# Spin-dependent electron–electron cusp conditions

## 1. Premises and conventions

Hartree atomic units are used: $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, lengths in bohr, energies in hartree. Two electrons move in $d=3$ or $d=2$ dimensions and repel as $1/r$ in both cases. The centre-of-mass and relative coordinates are

$$\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad r=|\mathbf r|,\qquad \hat{\mathbf r}=\mathbf r/r .$$

Coalescence means $r\to0$ at fixed $\mathbf R$. The derivative $\partial_r$ is taken at fixed $\mathbf R$ and $\hat{\mathbf r}$.

**P1.** The Hamiltonian is non-relativistic and spin-independent:

$$H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)+V(\mathbf r_1)+V(\mathbf r_2)+\frac1r+V_N .$$

Here $V$ is the external potential and the constant $V_N$ is the repulsion of any clamped nuclei.

**P2.** $V$ is real-analytic around the point $\mathbf R$ where the electrons meet. This excludes coalescence on a nucleus.

**P3.** Near that point the spatial eigenfunction, $H\Psi=E\Psi$, is bounded and has an expansion

$$\Psi(\mathbf R,\mathbf r)=\sum_{n\ge0}r^n f_n(\mathbf R,\hat{\mathbf r}),\tag{1}$$

with smooth $f_n$, which may be differentiated term by term. Since $r$ is not a smooth function of $\mathbf r$ at the origin, this form admits a kink.

**P4.** The total state, space times spin, is antisymmetric under exchange of the electrons.

## 2. Relative motion and partial waves

The chain rule gives $\nabla_1=\tfrac12\nabla_R+\nabla_r$ and $\nabla_2=\tfrac12\nabla_R-\nabla_r$. The cross terms cancel in the sum of squares, so

$$H=-\tfrac14\nabla_R^2-\nabla_r^2+\frac1r+U,\qquad U=V\!\left(\mathbf R+\tfrac12\mathbf r\right)+V\!\left(\mathbf R-\tfrac12\mathbf r\right)+V_N .\tag{2}$$

The coefficient of $-\nabla_r^2$ is 1 because the reduced mass is $1/2$. By P2, $U$ has a Taylor series in $\mathbf r$,

$$U=\sum_{k\ge0}r^k u_k(\mathbf R,\hat{\mathbf r}),$$

where $u_k$ is a polynomial of degree $k$ in the components of $\hat{\mathbf r}$.

In polar coordinates

$$\nabla_r^2=\partial_r^2+\frac{d-1}{r}\,\partial_r-\frac{\Lambda}{r^2},\qquad \Lambda Y_{l\mu}=l(l+d-2)\,Y_{l\mu},\tag{3}$$

where $\Lambda$ is the squared relative angular momentum and the $Y_{l\mu}(\hat{\mathbf r})$ are its orthonormal eigenfunctions.

- For $d=3$ they are the spherical harmonics, with $\mu=-l,\dots,l$.
- For $d=2$ they are $e^{im\varphi}/\sqrt{2\pi}$, with $l=|m|$ and $\mu=m$.

The functions $r^lY_{l\mu}$ span the homogeneous harmonic polynomials of degree $l$. Two properties follow.

**(i) Parity.** $Y_{l\mu}(-\hat{\mathbf r})=(-1)^lY_{l\mu}(\hat{\mathbf r})$, by homogeneity.

**(ii) Products.** By the harmonic decomposition of polynomials, a polynomial of degree $k$ in $\hat{\mathbf r}$ is a combination of harmonics with $l\le k$. Degrees add under multiplication. Hence a function with $l\le j$ times a function with $l\le k$ has $l\le j+k$.

The partial waves of $\Psi$ and of its coefficients are the projections

$$\Psi_{l\mu}(\mathbf R,r)=\int Y_{l\mu}^*\,\Psi\,d\Omega,\qquad f_n^{l\mu}(\mathbf R)=\int Y_{l\mu}^*\,f_n\,d\Omega .$$

## 3. The cusp of each partial wave

### Recursion

For $r>0$, write the Schrödinger equation with (2) as

$$\nabla_r^2\Psi=\frac{\Psi}{r}+\left(U-E-\tfrac14\nabla_R^2\right)\Psi .$$

By (3), $\nabla_r^2(r^nf_n)=r^{n-2}\,[n(n+d-2)-\Lambda]f_n$. The Laplacian thus lowers the power of $r$ by two, the repulsion lowers it by one, and the remaining terms do not lower it. Insert (1) and equate the coefficients of $r^{n-2}$:

$$[n(n+d-2)-\Lambda]\,f_n=f_{n-1}+s_n,$$

$$s_n=-\left(E+\tfrac14\nabla_R^2\right)f_{n-2}+\sum_{k=0}^{n-2}u_k\,f_{n-2-k}.$$

Coefficients with negative index are zero, so $s_0=s_1=0$. Project on $Y_{l\mu}$ and factorise, using $n(n+d-2)-l(l+d-2)=(n-l)(n+l+d-2)$:

$$(n-l)(n+l+d-2)\,f_n^{l\mu}=f_{n-1}^{l\mu}+s_n^{l\mu}.\tag{4}$$

A non-spherical $U$ couples different $l$ through $s_n$. The following lemma fixes the order at which this coupling can enter.

### Lemma

*The coefficient $f_n$ contains no harmonic with $l>n$, and $s_n$ contains none with $l>n-2$.*

Use induction on $n$. Suppose the claim about $f$ holds for all indices below $n$; for $n=0$ there is nothing to suppose.

1. The operator $\nabla_R^2$ does not act on $\hat{\mathbf r}$, so the first term of $s_n$ has $l\le n-2$.
2. By (ii), each product $u_kf_{n-2-k}$ has $l\le k+(n-2-k)=n-2$. This proves the claim about $s_n$.
3. By hypothesis $f_{n-1}$ has $l\le n-1$. For $l>n$ the right side of (4) is therefore zero.
4. For $l>n$ the factor on the left is non-zero, since $n-l<0$ and $n+l+d-2\ge1$. Hence $f_n^{l\mu}=0$, which completes the induction.

### The two lowest orders

By the lemma, the wave $l$ has no power below $r^l$.

**Order $n=l$.** Both sides of (4) vanish. The amplitude $C_{l\mu}(\mathbf R)\equiv f_l^{l\mu}$ is left free by this equation.

**Order $n=l+1$.** The source $s_{l+1}$ contains no harmonic above $l-1$, so its projection is zero. Equation (4) reduces to

$$(2l+d-1)\,f_{l+1}^{l\mu}=C_{l\mu}.$$

This is the cusp condition:

$$\boxed{\;\Psi_{l\mu}=C_{l\mu}(\mathbf R)\,r^l\,(1+a_l\,r)+O(r^{l+2}),\qquad a_l=\frac{1}{2l+d-1}\;}\tag{5}$$

Written out, the two leading terms are proportional to

$$r^l\left[1+\frac{r}{2(l+1)}\right]\quad(d=3),\qquad\qquad r^{|m|}\left[1+\frac{r}{2|m|+1}\right]\quad(d=2).$$

The energy, the external potential and the centre-of-mass motion enter (4) through $s_n$. They do not affect the ratio $a_l$, and their explicit terms begin at order $r^{l+2}$ or higher. Equation (5) therefore holds under P1–P3 for every partial wave of every eigenstate, whether or not the relative motion separates.

## 4. Spin selects the parity of the wave

By P1, $H$ commutes with the total spin, so eigenstates can be chosen as products of $\Psi$ and a spin function with $S=0$ or $S=1$. The singlet function $(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ is antisymmetric under exchange. The triplet functions $\uparrow\uparrow$, $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ and $\downarrow\downarrow$ are symmetric.

Exchange leaves $\mathbf R$ fixed and sends $\mathbf r\to-\mathbf r$. P4 then requires

$$\Psi(\mathbf R,-\mathbf r)=(-1)^S\,\Psi(\mathbf R,\mathbf r).$$

By (i), a singlet consists of even $l$ and a triplet of odd $l$.

**Singlet.** The lemma allows $l=0$ in $f_0$ and $l\le1$ in $f_1$. Parity removes $l=1$, so both coefficients are isotropic. With $a_0=1/(d-1)$,

$$\Psi=\Psi(\mathbf R,\mathbf 0)\left(1+\frac{r}{d-1}\right)+O(r^2).\tag{6}$$

**Triplet.** Parity removes $l=0$, so $f_0=0$. The lemma allows $l\le2$ in $f_1$ and $f_2$ at most, and parity leaves $l=1$. A combination of the $rY_{1\mu}$ is a linear function $\mathbf w\cdot\mathbf r$. With $a_1=1/(d+1)$,

$$\Psi=\mathbf w(\mathbf R)\cdot\mathbf r\left(1+\frac{r}{d+1}\right)+O(r^3),\tag{7}$$

where $\mathbf w=\nabla_r\Psi$ at $\mathbf r=\mathbf 0$. Equations (6) and (7) hold along each direction, without angular averaging.

| Pair | Lowest allowed wave | Cusp coefficient, $d=3$ | Cusp coefficient, $d=2$ |
|---|---|---|---|
| singlet | $l=0$ | $1/2$ | $1$ |
| triplet | $l=1$ | $1/4$ | $1/3$ |

The coefficients depend on spin although $H$ does not, because antisymmetry selects the wave on which the repulsion acts. All three triplet states share one coefficient, including the one with antiparallel spin projections.

### Consequences

**Type of singularity.** On a straight line through coalescence, with signed coordinate $x$, the singlet varies as $1+a_0|x|$ and the triplet as $x+a_1x|x|$. Where the respective amplitude is non-zero, the singlet has a jump in its first derivative and the triplet has a jump in its second.

**Vanishing amplitudes.** Suppose that all $C_{l\mu}$ with $l<L$ vanish on an open set of $\mathbf R$. Induction in (4) then gives $f_n=0$ there for $n<L$. If some $C_{L\mu}$ is non-zero, the leading behaviour is (5) with $l=L$. A three-dimensional singlet with $L=2$ thus has the coefficient $1/6$.

**Pair density.** Let $\rho(r)$ be the angular average of $|\Psi|^2$ at fixed $\mathbf R$. Square (6) and (7), and use that $|\mathbf w\cdot\hat{\mathbf r}|^2$ averages to $|\mathbf w|^2/d$:

$$\rho_{S=0}=|\Psi(\mathbf R,\mathbf 0)|^2\left(1+\frac{2r}{d-1}\right)+O(r^2),$$

$$\rho_{S=1}=\frac{|\mathbf w|^2r^2}{d}\left(1+\frac{2r}{d+1}\right)+O(r^4).$$

For $d=3$ this gives $\rho'(0)=\rho(0)$ for the singlet and $\rho'''(0)=\tfrac32\rho''(0)$ for the triplet. The factor $r^2$, the exchange hole, comes from antisymmetry. The terms linear in $r$ inside the brackets come from the repulsion, which supplies $f_{n-1}$ in (4).

## 5. A closed-form check

Take $V(\mathbf r_i)=\tfrac12\omega^2r_i^2$ and $V_N=0$. Then $U=\omega^2R^2+\tfrac14\omega^2r^2$, and the relative motion separates with its own energy $\epsilon$:

$$\left(-\nabla_r^2+\tfrac14\omega^2r^2+\frac1r\right)\psi=\epsilon\,\psi .$$

Substituting $\psi=r^lY_{l\mu}\,e^{-\omega r^2/4}\,p(r)$ and using (3) gives

$$-p''-\frac{2l+d-1}{r}\,p'+\omega r\,p'+\frac pr=\delta\,p,\qquad \delta=\epsilon-\omega\left(l+\frac d2\right).$$

Try $p=1+ar$. The powers $r^{-1}$, $r^0$ and $r^1$ require, in turn,

$$(2l+d-1)\,a=1,\qquad a=\delta,\qquad \omega a=\delta a .$$

All three hold for $a=\omega=a_l$, with $\epsilon=a_l\,(l+1+d/2)$. The Gaussian has no term linear in $r$, so this eigenfunction has the form (5).

## 6. The cusp and the local energy

The local energy of a trial function $\tilde\Psi$ is $E_L=H\tilde\Psi/\tilde\Psi$. For an eigenfunction it is the constant $E$. Take

$$\tilde\Psi=(1+cr)\,\Phi,\qquad c\ge0,$$

where $\Phi$ is smooth near coalescence and has exchange parity $(-1)^S$. The factor $1+cr$ is symmetric under exchange and preserves that parity. By the product rule and (3),

$$\nabla_r^2\tilde\Psi=(1+cr)\,\nabla_r^2\Phi+2c\,\partial_r\Phi+\frac{c\,(d-1)}{r}\,\Phi .$$

The other terms of (2) commute with $1+cr$. Therefore

$$E_L=\frac{H\Phi}{\Phi}-\frac{c}{1+cr}\left(\frac{d-1}{r}+2\,\frac{\partial_r\Phi}{\Phi}\right).\tag{8}$$

Approach coalescence along a ray on which $\Phi=b\,r^S+O(r^{S+2})$ with $b\ne0$. Then $\partial_r\Phi/\Phi=S/r+O(r)$. The function $(H-1/r)\Phi$ is smooth and has the parity of $\Phi$, so it is $O(r^S)$. Hence $H\Phi/\Phi=1/r+O(1)$, and (8) becomes

$$E_L=\frac{1-(2S+d-1)\,c}{r}+O(1).\tag{9}$$

The pole vanishes if and only if $c$ equals the cusp coefficient $a_l$ with $l=S$. At that value the kinetic energy cancels the divergence of the repulsion.

## 7. Illustration: H₂, ground state and lowest triplet

Set $d=3$. Clamp protons $A$ and $B$ on the $z$ axis at $-D/2$ and $+D/2$, and let $r_{iX}$ be the distance of electron $i$ from proton $X$. Then $V(\mathbf r_i)=-1/r_{iA}-1/r_{iB}$ and $V_N=1/D$.

For a Coulomb Hamiltonian whose spectrum begins with an eigenvalue, the Perron–Frobenius theorem makes the lowest spatial eigenfunction non-degenerate and strictly positive. A positive function cannot be odd under exchange, so the bound ground state is a singlet with $\Psi(\mathbf R,\mathbf 0)>0$. Its cusp coefficient is $1/2$ at every $\mathbf R$ off the nuclei. The lowest triplet has the coefficient $1/4$ at every such $\mathbf R$ with $\mathbf w\ne\mathbf 0$.

### Model

Represent the two states by $(1+cr)\,\Phi_S$, with the unnormalised Heitler–London functions

$$\Phi_S=\phi_B(1)\,\phi_A(2)+(-1)^S\,\phi_A(1)\,\phi_B(2),\qquad \phi_X(i)=e^{-r_{iX}} .$$

The orbital exponent 1 and the separation $D$ = 1.4 bohr are assumed parameters of the model, the same for both states.

Let the electrons meet at the bond midpoint along the axis: $z_1=r/2$, $z_2=-r/2$, with $0<r<D$. The distances are

$$r_{1B}=r_{2A}=\tfrac12(D-r),\qquad r_{1A}=r_{2B}=\tfrac12(D+r).$$

The first product in $\Phi_S$ is then $e^{-D+r}$ and the second is $e^{-D-r}$, so

$$\Phi_0=2e^{-D}\cosh r,\qquad \Phi_1=2e^{-D}\sinh r .$$

These start as $1+r^2/2$ and $r\,(1+r^2/6)$, apart from a common factor, so neither has a cusp. Their logarithmic derivatives $t_S=\partial_r\Phi_S/\Phi_S$ are $t_0=\tanh r$ and $t_1=\coth r$.

### Local energy

Each orbital obeys $(-\tfrac12\nabla_i^2-1/r_{iX})\,\phi_X=-\tfrac12\phi_X$. Acting on either product, $H$ therefore multiplies it by $-1+1/D+1/r$ plus the attraction of each electron to the other proton. That attraction is $-4/(D+r)$ for the first product and $-4/(D-r)$ for the second. Weighting them with the two products gives

$$-4\,\frac{e^{r}/(D+r)+(-1)^Se^{-r}/(D-r)}{e^{r}+(-1)^Se^{-r}}=-\frac{4\,(D-r\,t_S)}{D^2-r^2}.$$

Insert this in (8):

$$E_L=-1+\frac1D+\frac1r-\frac{4\,(D-r\,t_S)}{D^2-r^2}-\frac{2c}{1+cr}\left(\frac1r+t_S\right).\tag{10}$$

Expand with $t_0=r+O(r^3)$, $t_1=1/r+O(r)$ and $1/(1+cr)=1-cr+O(r^2)$:

$$E_L=\frac{1-2c}{r}+2c^2-1-\frac3D+O(r)\qquad(S=0),$$

$$E_L=\frac{1-4c}{r}+4c^2-1-\frac3D+\frac{4}{D^2}+O(r)\qquad(S=1).$$

The poles agree with (9). The table lists the model's local energy (10) in hartree, with $r$ in bohr.

| State | $c$ | $r$ = 0.1 | $r$ = 0.01 | $r$ = 0.001 | $r\to0$ |
|---|---|---|---|---|---|
| singlet | $0$ | 6.863 | 96.857 | 996.857 | $+1/r$ |
| singlet | $1/4$ | 1.936 | 46.977 | 496.982 | $+1/(2r)$ |
| singlet | $1/2$ | -2.756 | -2.655 | -2.644 | -2.643 |
| triplet | $0$ | 8.901 | 98.898 | 998.898 | $+1/r$ |
| triplet | $1/4$ | -0.872 | -0.854 | -0.852 | -0.852 |
| triplet | $1/2$ | -10.179 | -100.110 | -1000.103 | $-1/r$ |

The triplet coefficient applied to the singlet removes half of the Coulomb pole. The singlet coefficient applied to the triplet reverses the sign of the pole. No single $c$ serves both states: the model's local energy at coalescence is finite for $c=1/2$ in the singlet, where it is -2.643 hartree, and for $c=1/4$ in the triplet, where it is -0.852 hartree.

How does the choice of $c$ shape the local energy as the electrons approach each other? The plot shows (10) against $r$ for both states and the three values of $c$, with the electrons on the axis, symmetric about the bond midpoint, and $D$ = 1.4 bohr. Only the singlet with $c=1/2$ and the triplet with $c=1/4$ stay nearly flat; a smaller $c$ leaves $E_L$ rising as $r\to0$, while $c=1/2$ overcompensates the repulsion in the triplet and drives $E_L$ downward.

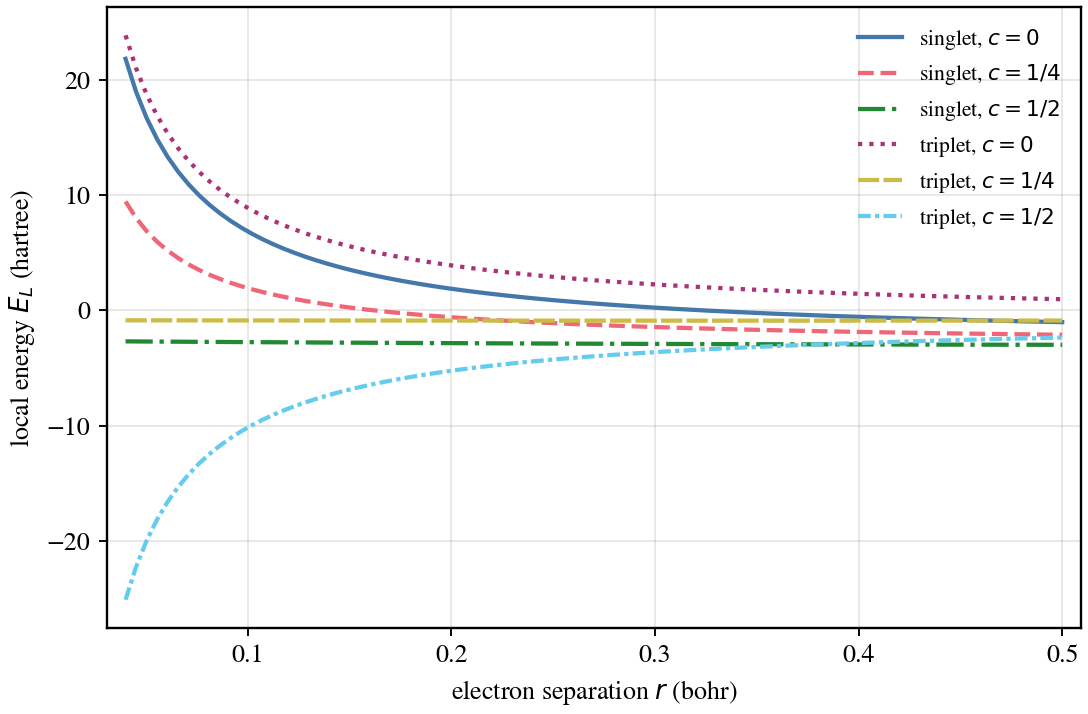

